\section*{Reaction orders and surface coverage when growth disturbs the equilibrium}

Silicon grows from SiHCl$_3$ in HCl and H$_2$ on a surface whose sites are free (fraction $\theta$), hydrogen-covered ($\theta_{\mathrm H}$) or chlorine-covered ($\theta_{\mathrm{Cl}}$), with $\theta+\theta_{\mathrm H}+\theta_{\mathrm{Cl}}=1$. The partial pressures at the surface are $p_{\mathrm T}$ for SiHCl$_3$, $p_{\mathrm C}$ for HCl and $p_{\mathrm H}$ for H$_2$. Precursor adsorption is irreversible, and the growth rate per site is $G=k_{\mathrm T}p_{\mathrm T}\theta^n$. A reaction order is $m_i=\partial\ln G/\partial\ln p_i$, taken at fixed temperature and fixed other pressures.

\subsection*{Where the assumption enters}

Suppose that both gases are in equilibrium with the adlayer:
\begin{equation}
\frac{\theta_{\mathrm H}^2}{\theta^2}=K_{\mathrm H}p_{\mathrm H},\qquad
\frac{\theta_{\mathrm H}\theta_{\mathrm{Cl}}}{\theta^2}=K_{\mathrm C}p_{\mathrm C}.
\label{eq:equil}
\end{equation}
With $x=\theta_{\mathrm H}/\theta$ and $y=\theta_{\mathrm{Cl}}/\theta$, the site balance gives $\theta=1/(1+x+y)$, and therefore
\begin{equation}
d\ln\theta=-\theta_{\mathrm H}\,d\ln x-\theta_{\mathrm{Cl}}\,d\ln y .
\label{eq:dtheta}
\end{equation}

\textbf{Pause and predict.} By what powers of $p_{\mathrm C}$ and $p_{\mathrm H}$ do $x$ and $y$ change?

From \eqref{eq:equil}, $x\propto p_{\mathrm H}^{1/2}$ and $y\propto p_{\mathrm C}\,p_{\mathrm H}^{-1/2}$. Hydrogen occupies sites, but it also removes chlorine as HCl. Equation \eqref{eq:dtheta} then yields the plain relations
\begin{equation}
m_{\mathrm C}=-n\,\theta_{\mathrm{Cl}},\qquad
m_{\mathrm H}=\frac n2\left(\theta_{\mathrm{Cl}}-\theta_{\mathrm H}\right).
\label{eq:plain}
\end{equation}
Once $n$ is known, two measured orders give both coverages. The assumption under examination is \eqref{eq:equil}: it supplied every exponent.

\subsection*{What growth does to the adlayer}

Each precursor molecule leaves one Si atom in the crystal and puts one H and three Cl on the surface. Let adsorbed chlorine leave as HCl, let hydrogen leave as HCl or H$_2$, and let no silicon be etched. Precursor fragments decompose fast enough that their coverage is set to zero, and each incorporated Si atom renews the site it covers.

\textbf{Pause and predict.} In steady state, how many HCl molecules must leave per Si atom, and does H$_2$ adsorb or desorb on balance?

Three Cl atoms require three HCl molecules, which carry away three H atoms. The precursor brought one, so one H$_2$ molecule must adsorb. The overall reaction is SiHCl$_3$ + H$_2$ $\to$ Si + 3\,HCl. Neither exchange can be balanced while $G>0$.

Let $k_{\mathrm C},k_{\mathrm H}$ be the adsorption constants and $k'_{\mathrm C},k'_{\mathrm H}$ the desorption constants, with $K_i=k_i/k'_i$. For randomly mixed adsorbates, the two balances are
\begin{align}
k'_{\mathrm C}\theta_{\mathrm H}\theta_{\mathrm{Cl}}-k_{\mathrm C}p_{\mathrm C}\theta^2&=3G,\\
k_{\mathrm H}p_{\mathrm H}\theta^2-k'_{\mathrm H}\theta_{\mathrm H}^2&=G .
\end{align}
From here on the precursor adsorbs on a pair of free sites, so $n=2$ and $G=k_{\mathrm T}p_{\mathrm T}\theta^2$. Division by $\theta^2$ gives
\begin{equation}
x^2=K_{\mathrm H}p_{\mathrm H}(1-\delta),\qquad
xy=K_{\mathrm C}p_{\mathrm C}(1+\varepsilon),
\label{eq:steady}
\end{equation}
\begin{equation}
\varepsilon=\frac{3k_{\mathrm T}p_{\mathrm T}}{k_{\mathrm C}p_{\mathrm C}},\qquad
\delta=\frac{k_{\mathrm T}p_{\mathrm T}}{k_{\mathrm H}p_{\mathrm H}}<1 .
\label{eq:eps}
\end{equation}
The condition $\delta<1$ states that H$_2$ adsorption can meet the demand of growth.

\subsection*{The corrected orders}

\textbf{Pause and predict.} Will the HCl order now overstate or understate the chlorine coverage?

Part of the chlorine comes from the precursor, and this supply divided by $\theta^2$, $3k_{\mathrm T}p_{\mathrm T}$, does not depend on $p_{\mathrm C}$. In \eqref{eq:steady}, the product $p_{\mathrm C}(1+\varepsilon)$ equals $p_{\mathrm C}$ plus a constant, so $\partial\ln y/\partial\ln p_{\mathrm C}=1/(1+\varepsilon)$. Likewise, $p_{\mathrm H}(1-\delta)$ equals $p_{\mathrm H}$ minus a constant, so $\partial\ln x/\partial\ln p_{\mathrm H}=1/[2(1-\delta)]$, and $y$ has the opposite slope. Hence
\begin{equation}
m_{\mathrm C}=-\frac{2\theta_{\mathrm{Cl}}}{1+\varepsilon},\qquad
m_{\mathrm H}=\frac{\theta_{\mathrm{Cl}}-\theta_{\mathrm H}}{1-\delta},
\label{eq:corr}
\end{equation}
where the coverages are those of the growing surface. The HCl order understates $\theta_{\mathrm{Cl}}$.

Now insert these orders into the plain relations \eqref{eq:plain}, as someone who trusts equilibrium would. The apparent coverages are $\theta_{\mathrm{Cl}}^{\mathrm{app}}=-m_{\mathrm C}/2$ and $\theta_{\mathrm H}^{\mathrm{app}}=-m_{\mathrm C}/2-m_{\mathrm H}$. To first order in $\varepsilon$ and $\delta$,
\begin{align}
\theta_{\mathrm{Cl}}^{\mathrm{app}}&\approx\theta_{\mathrm{Cl}}-\varepsilon\,\theta_{\mathrm{Cl}},\\
\theta_{\mathrm H}^{\mathrm{app}}&\approx\theta_{\mathrm H}-\varepsilon\,\theta_{\mathrm{Cl}}-\delta\left(\theta_{\mathrm{Cl}}-\theta_{\mathrm H}\right).
\label{eq:first}
\end{align}

\subsection*{How large it is at 900 $^\circ$C}

Write each adsorption constant as a gas-kinetic impingement rate per site times a reaction probability $s_i$ on a fully free surface:
\begin{equation}
k_i=\frac{s_i}{N\sqrt{2\pi m_i^{\mathrm{mol}}k_{\mathrm B}T}},\qquad
\varepsilon=3\,\frac{s_{\mathrm T}}{s_{\mathrm C}}\,\frac{p_{\mathrm T}}{p_{\mathrm C}}
\sqrt{\frac{m_{\mathrm C}^{\mathrm{mol}}}{m_{\mathrm T}^{\mathrm{mol}}}} .
\end{equation}
Here $N$ is the number of sites per area and $m_i^{\mathrm{mol}}$ a molecular mass. At given reaction probabilities, temperature cancels from $\varepsilon$. It still affects the coverages through $K_{\mathrm C}$ and $K_{\mathrm H}$.

The model surface is held at these conditions:
\begin{itemize}
\item Pressures: 10 Pa SiHCl$_3$, 100 Pa HCl and 10000 Pa H$_2$.
\item Molecular masses: 135.45, 36.46 and 2.016 amu, in the same order.
\item Assumed reaction probabilities: 1\,\%, 1\,\% and 0.001\,\%, in the same order.
\item Assumed site density: 7 nm$^{-2}$.
\item Assumed desorption constants at this temperature: $k'_{\mathrm C}=$ 4000 s$^{-1}$ and $k'_{\mathrm H}=$ 3000 s$^{-1}$.
\end{itemize}
These inputs give $\varepsilon=$ 0.156 and $\delta=$ 0.122. The orders are $m_{\mathrm C}=-$0.741 and $m_{\mathrm H}=$ 0.278.

\textbf{Pause and predict.} Which coverage suffers the larger relative error?

\begin{center}
\begin{tabular}{lccc}
\hline
 & growing surface & apparent, from \eqref{eq:plain} & apparent, first order\\
\hline
$\theta_{\mathrm{Cl}}$ & 0.428 & 0.370 & 0.361\\
$\theta_{\mathrm H}$ & 0.184 & 0.0929 & 0.0881\\
$\theta$ & 0.387 & 0.537 & 0.550\\
\hline
\end{tabular}
\end{center}

The plain relations put chlorine 13\,\% too low and hydrogen 50\,\% too low. Hydrogen fares worse because its error in \eqref{eq:first} contains $\varepsilon\theta_{\mathrm{Cl}}$, and here $\theta_{\mathrm{Cl}}>\theta_{\mathrm H}$. These sizes belong to the model and its assumed parameters.

The SiHCl$_3$ pressure $p_{\mathrm T}$ is varied in the figure, with $p_{\mathrm C}=$ 100 Pa, $p_{\mathrm H}=$ 10000 Pa, the temperature of 900 $^\circ$C and all other model parameters held fixed; it compares the coverages of the growing surface with the apparent ones from \eqref{eq:plain}. As $p_{\mathrm T}$ rises, $\theta_{\mathrm{Cl}}$ increases while its apparent value hardly moves. The apparent hydrogen coverage falls much faster than the true one and finally turns negative, which no real coverage can do.

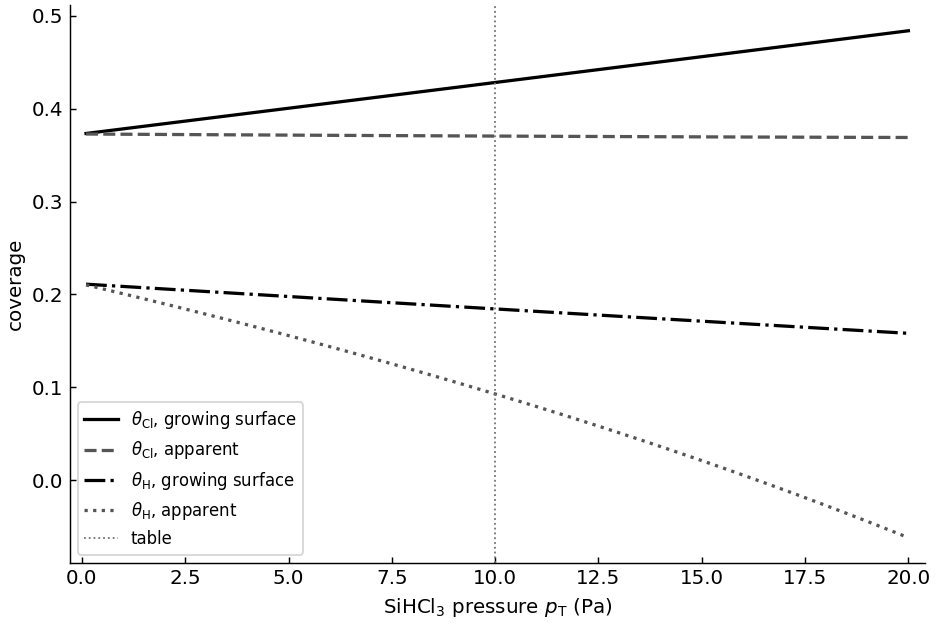

\subsection*{A third order exposes the error}

\textbf{Pause and predict.} Multiply all three pressures by a common factor $\lambda$. What happens to $\varepsilon$ and $\delta$?

Both are ratios of pressures, so they stay fixed, while $x$ and $y$ each grow as $\lambda^{1/2}$. By \eqref{eq:dtheta}, $d\ln\theta/d\ln\lambda=-(\theta_{\mathrm H}+\theta_{\mathrm{Cl}})/2$. Since $G\propto\lambda\theta^2$,
\begin{equation}
m_{\mathrm T}+m_{\mathrm C}+m_{\mathrm H}=1-\theta_{\mathrm H}-\theta_{\mathrm{Cl}}=\theta .
\label{eq:sum}
\end{equation}
The sum of the three orders gives the free fraction whether or not the adlayer is equilibrated. The plain relations give instead $\theta^{\mathrm{app}}=1+m_{\mathrm C}+m_{\mathrm H}$, so
\begin{equation}
\theta^{\mathrm{app}}-\theta=1-m_{\mathrm T}.
\end{equation}
In the model $m_{\mathrm T}=$ 0.851, and its distance from 1, 0.149, is the error in the free fraction. Lowering $p_{\mathrm T}$ at fixed $p_{\mathrm C}$ and $p_{\mathrm H}$ reduces $\varepsilon$ and $\delta$ in proportion. In the limit $p_{\mathrm T}\to0$, the orders therefore return to \eqref{eq:plain} with $n=2$.